Transmission that balances zero and first orders in two-beam imaging

Student: Suppose a mask has a background that leaks light with reversed sign. Why would a leak improve the dark parts of an image?

Lecturer: Because the image is made of a few diffraction orders, and the leak changes their ratio. Let us fix the premises first.

1. The mask is periodic along x with pitch p, measured at wafer scale. In each period a fraction d is clear, with 0 < d < 1. The rest is background.
2. The mask is thin: it multiplies the incident field by a function M(x) that does not depend on the angle of incidence. M = 1 in the clear part and M = −t in the background, with 0 ≤ t ≤ 1. The minus sign is the phase shift of π. The intensity transmission of the background relative to the clear part is T = t².
3. The source is a dipole: two mutually incoherent points of one vacuum wavelength λ, placed on the x axis of the pupil.
4. The electric field is parallel to the lines. The interfering waves then have parallel fields, which add as scalars.
5. The image lies in a uniform, lossless immersion liquid of index n. A wave at angle θ to the optical axis has pupil coordinate u = n sin θ, and the lens passes |u| ≤ A, where A is the numerical aperture.
6. The lens transmits the coordinates u and −u with the same complex factor.

Student: Where do the orders come from?

Lecturer: From the Fourier series of M. Put x = 0 at the centre of a clear part, so that the clear part runs from −dp/2 to dp/2. The series is

M(x) = Σ aₘ exp(2πimx/p),
aₘ = (1/p) ∫ M(x) exp(−2πimx/p) dx, taken over one period.

It helps to write M as a constant −t plus a step of height 1 + t in the clear part. The sum is −t outside that part and −t + 1 + t = 1 inside it, as required.

For m = 0 the constant gives −t and the step gives (1 + t)d. Hence

a₀ = −t + (1 + t)d = d − t(1 − d).   (1)

For m = 1 the constant integrates to zero over a period. The step is even in x, so the sine part of the exponential drops out:

a₁ = (1 + t)(1/p) ∫ cos(2πx/p) dx from −dp/2 to dp/2
   = (1 + t) sin(πd)/π.

With the abbreviation s = sin(πd)/π this reads

a₁ = (1 + t)s.   (2)

Since M is even, a₋₁ = a₁. Since 0 < d < 1, s is positive, and so is a₁.

Student: So the leak lowers a₀ and raises a₁. But there are two first orders. Why do you speak of two beams and not three?

Lecturer: Because of where the poles sit. Place them at u = +u₁ and u = −u₁ with

u₁ = λ/(2p).

The pole at +u₁ sends in a wave that varies along x as exp(2πiu₁x/λ) = exp(iπx/p). The mask multiplies it by M, so order m leaves with the factor exp[2πi(m + 1/2)x/p]. Its pupil coordinate is (m + 1/2)λ/p. Order 0 sits at +λ/(2p) and order −1 at −λ/(2p). The next ones, orders 1 and −2, sit at +3λ/(2p) and −3λ/(2p). Two orders pass, and no others, if

λ/(2p) ≤ A < 3λ/(2p).   (3)

That is the two-beam condition for this source.

Student: Then the pole at −u₁ uses the other first order. Two different images are added. Could the bright fringes of one fill the dark fringes of the other?

Lecturer: Let us compute both. By premise 6 the two passing orders receive the same lens factor. I divide each intensity by the one that the same pole gives with a fully clear mask, which removes this factor. For the pole at +u₁ the field is

E₊ = a₀ exp(iπx/p) + a₁ exp(−iπx/p).

The squared modulus has two squares and a cross term:

I₊ = a₀² + a₁² + a₀a₁[exp(2πix/p) + exp(−2πix/p)]
   = a₀² + a₁² + 2a₀a₁ cos(2πx/p).   (4)

For the pole at −u₁ both exponents change sign, since order 0 now sits at −u₁ and order +1 at +u₁. The cosine is even, so I₋ = I₊. The two images coincide. Their weighted mean, with any weights that add to 1, is again (4).

Student: That is in focus. Does the argument survive a shift z along the axis?

Lecturer: Within these premises, yes. Propagation over z multiplies a wave by exp[2πiz√(n² − u²)/λ]. This factor depends on u². Both passing orders have u² = u₁², so they gain the same phase, and (4) does not change.

Student: Fine. Now define contrast, and tell me why it should equal one at some particular t.

Lecturer: The contrast is

V = (Imax − Imin)/(Imax + Imin).

In (4) the cosine runs from −1 to 1. The extremes are therefore

Imax = (|a₀| + |a₁|)²,   Imin = (|a₀| − |a₁|)².

Their difference is 4|a₀||a₁| and their sum is 2(a₀² + a₁²). So

V = 2|a₀||a₁|/(a₀² + a₁²) = 1 − (|a₀| − |a₁|)²/(a₀² + a₁²).   (5)

The subtracted term is a square over a positive number. It vanishes if and only if |a₀| = |a₁|. Unit contrast therefore means equal magnitudes of the two orders.

Student: Then set a₀ = a₁ and solve.

Lecturer: From (1) and (2),

d − t(1 − d) = (1 + t)s.

Move s to the left and the terms in t to the right:

d − s = t(1 − d) + ts = t(1 − d + s).

The bracket is positive, because d < 1 and s > 0. Division gives

t = (d − s)/(1 − d + s),   s = sin(πd)/π.   (6)

Student: You dropped the moduli. Equal magnitudes also allow a₀ = −a₁.

Lecturer: They do, and that case needs its own solution:

d − t(1 − d) = −(1 + t)s
d + s = t(1 − d − s)
t = (d + s)/(1 − d − s).   (7)

To see when either formula describes a background with t ≤ 1, define

f(d) = d − s,   g(d) = d + s.

Then (6) is t = f/(1 − f) and (7) is t = g/(1 − g). The derivative of s with respect to d is cos(πd), so

f′ = 1 − cos(πd) > 0,   g′ = 1 + cos(πd) > 0   for 0 < d < 1.

Both functions rise from 0 at d = 0 to 1 at d = 1. They therefore stay between 0 and 1 inside the interval, and both values of t are positive. A fraction f/(1 − f) is at most 1 when f ≤ 1/2, and the same holds for g.

Student: So there is a largest clear fraction that can be balanced?

Lecturer: Yes. Call it d*, defined by f(d*) = 1/2. Solving d* − sin(πd*)/π = 1/2 numerically gives d* = 0.7353. Formula (6) is available for d ≤ d*.

For (7), use sin[π(1 − d)] = sin(πd). It gives g(1 − d) = 1 − d + s = 1 − f(d). Hence g reaches 1/2 at 1 − d*, and (7) is available for d ≤ 1 − d*.

The three ranges are then:

d ≤ 1 − d*: both (6) and (7) give unit contrast.
1 − d* < d ≤ d*: (6) alone does.
d > d*: no background with 0 ≤ t ≤ 1 and reversed sign does.

Student: If both work for narrow clear parts, are the two images the same?

Lecturer: No, the fringes are displaced by half a pitch. Look at (4). With a₀ = a₁ the product a₀a₁ is positive, and the maximum is at x = 0, the centre of the clear part. With a₀ = −a₁ the product is negative, and the centre of the clear part is dark. Formula (6) is the choice that prints the clear part bright.

Student: I can follow the algebra, but I still don't see what the leak does in the dark region.

Lecturer: Take the two beams at particular points. At x = 0 both exponentials in E₊ equal 1, so the field is

a₀ + a₁ = g − t(1 − g).   (8)

At x = p/2, the centre of the background, the exponentials are i and −i. Apart from the common factor i the field is

a₀ − a₁ = f − t(1 − f).   (9)

Set t = 0 in (9). What remains is f = d − s, which is positive. This is light from the clear part that the two-beam image places at the centre of the background. The leak contributes −t(1 − f) at the same point. Formula (6) is the value of t at which the two contributions cancel.

Student: So more leak is better up to that value. Why not go further, up to t = 1, where the first order is strongest?

Lecturer: Because past the balance (9) changes sign. The field at the centre of the background is then negative, and its square is positive again. The minimum intensity leaves zero. The first order does grow with t, by (2), but contrast depends on the ratio of the orders.

There is a price for the balance as well. By (8) the field at the bright centre falls as t rises, since 1 − g > 0. To find its value at balance, insert (6) into (2). First,

1 + t = (1 − d + s + d − s)/(1 − d + s) = 1/(1 − d + s),

and therefore

a₀ = a₁ = s/(1 − d + s).   (10)

With equal orders, (4) becomes

I(x) = 2a₁²[1 + cos(2πx/p)] = 4a₁² cos²(πx/p).   (11)

The peak is 4a₁² in units of the clear-mask intensity, and the minimum is zero.

Student: For equal lines and spaces, what does (6) give?

Lecturer: Put d = 1/2. Then sin(π/2) = 1 and s = 1/π, so

t = (1/2 − 1/π)/(1/2 + 1/π) = (π − 2)/(π + 2),

where I multiplied numerator and denominator by 2π. The amplitude transmission is 0.2220, and its square is T = 4.9 percent. Formula (7) is no competitor here, because g(1/2) = 1/2 + 1/π exceeds 1/2.

Student: Then may I keep that background for every pattern of the same pitch?

Lecturer: Not if you want unit contrast at every d. Since f rises with d, and f/(1 − f) rises with f, the balancing t rises with the clear fraction. The pitch does not enter (6). It enters condition (3), which decides whether there are two beams at all.

Student: Then let me test it on an ArF immersion dipole, with a pitch of 84 nm and a clear fraction of 0.7.

Lecturer: We need two model parameters: an assumed vacuum wavelength of 193 nm and an assumed numerical aperture of 1.35. Start with condition (3):

λ/(2p) = 1.149
3λ/(2p) = 3.446

The aperture lies between these values, so two orders pass from each pole. The poles sit at the fraction u₁/A = 0.851 of the pupil radius.

Now the balance:

s = sin(πd)/π = 0.2575
d − s = 0.4425
1 − d + s = 0.5575
t = 0.7937
T = t² = 63.0 percent

Student: That is far from the equal-line value. How do I know that the orders really match?

Lecturer: Insert t into (1) and (2) separately:

a₀ = d − t(1 − d) = 0.4619
a₁ = (1 + t)s = 0.4619

They agree, so (5) gives V = 1. The other solution, (7), is excluded, because d + s = 0.9575 is greater than 1/2.

Student: And if I insist on one of the other backgrounds?

Lecturer: Keep d fixed and use (5) for each:

opaque background, t = 0: V = 0.648
equal-line value, t = (π − 2)/(π + 2): V = 0.797
full-strength background, t = 1: V = 0.969
balanced background, t from (6): V = 1

The opaque background and the equal-line value leave the zero order too strong. The full-strength background makes the first order the stronger one: a₀ = 2d − 1 = 0.40 against a₁ = 2s = 0.515.

Student: What does the balanced image cost in brightness?

Lecturer: Its peak, from (11), is 0.853 of the clear-mask intensity. With the opaque background the peak is (d + s)² = 0.917. In this model the balanced mask gives up that difference in peak intensity, and in return the intensity at the centre of the background falls from (d − s)² = 0.196 to zero.

The plot below shows the image intensity (4) over one pitch, from one bright centre to the next, for three of these backgrounds at the fixed clear fraction d = 0.7. As t rises from zero to the balanced value, the peaks drop a little, while the minimum at x = p/2, the centre of the background, sinks to zero.

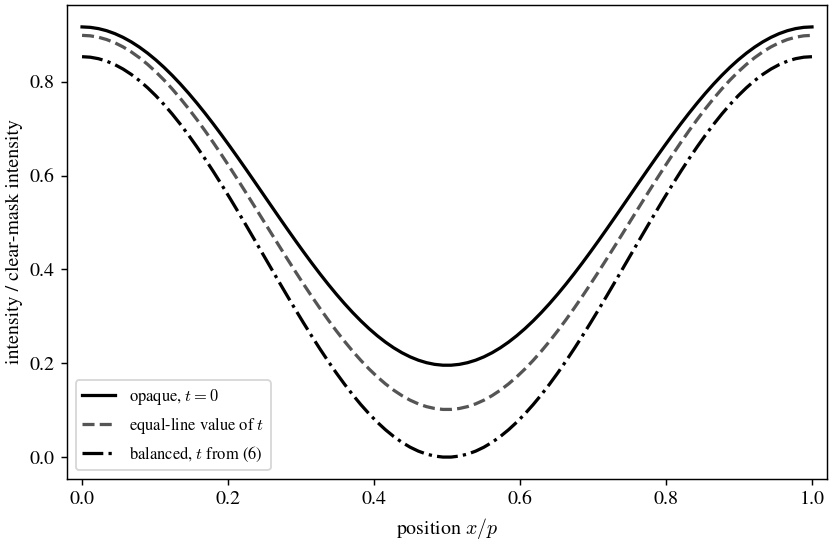

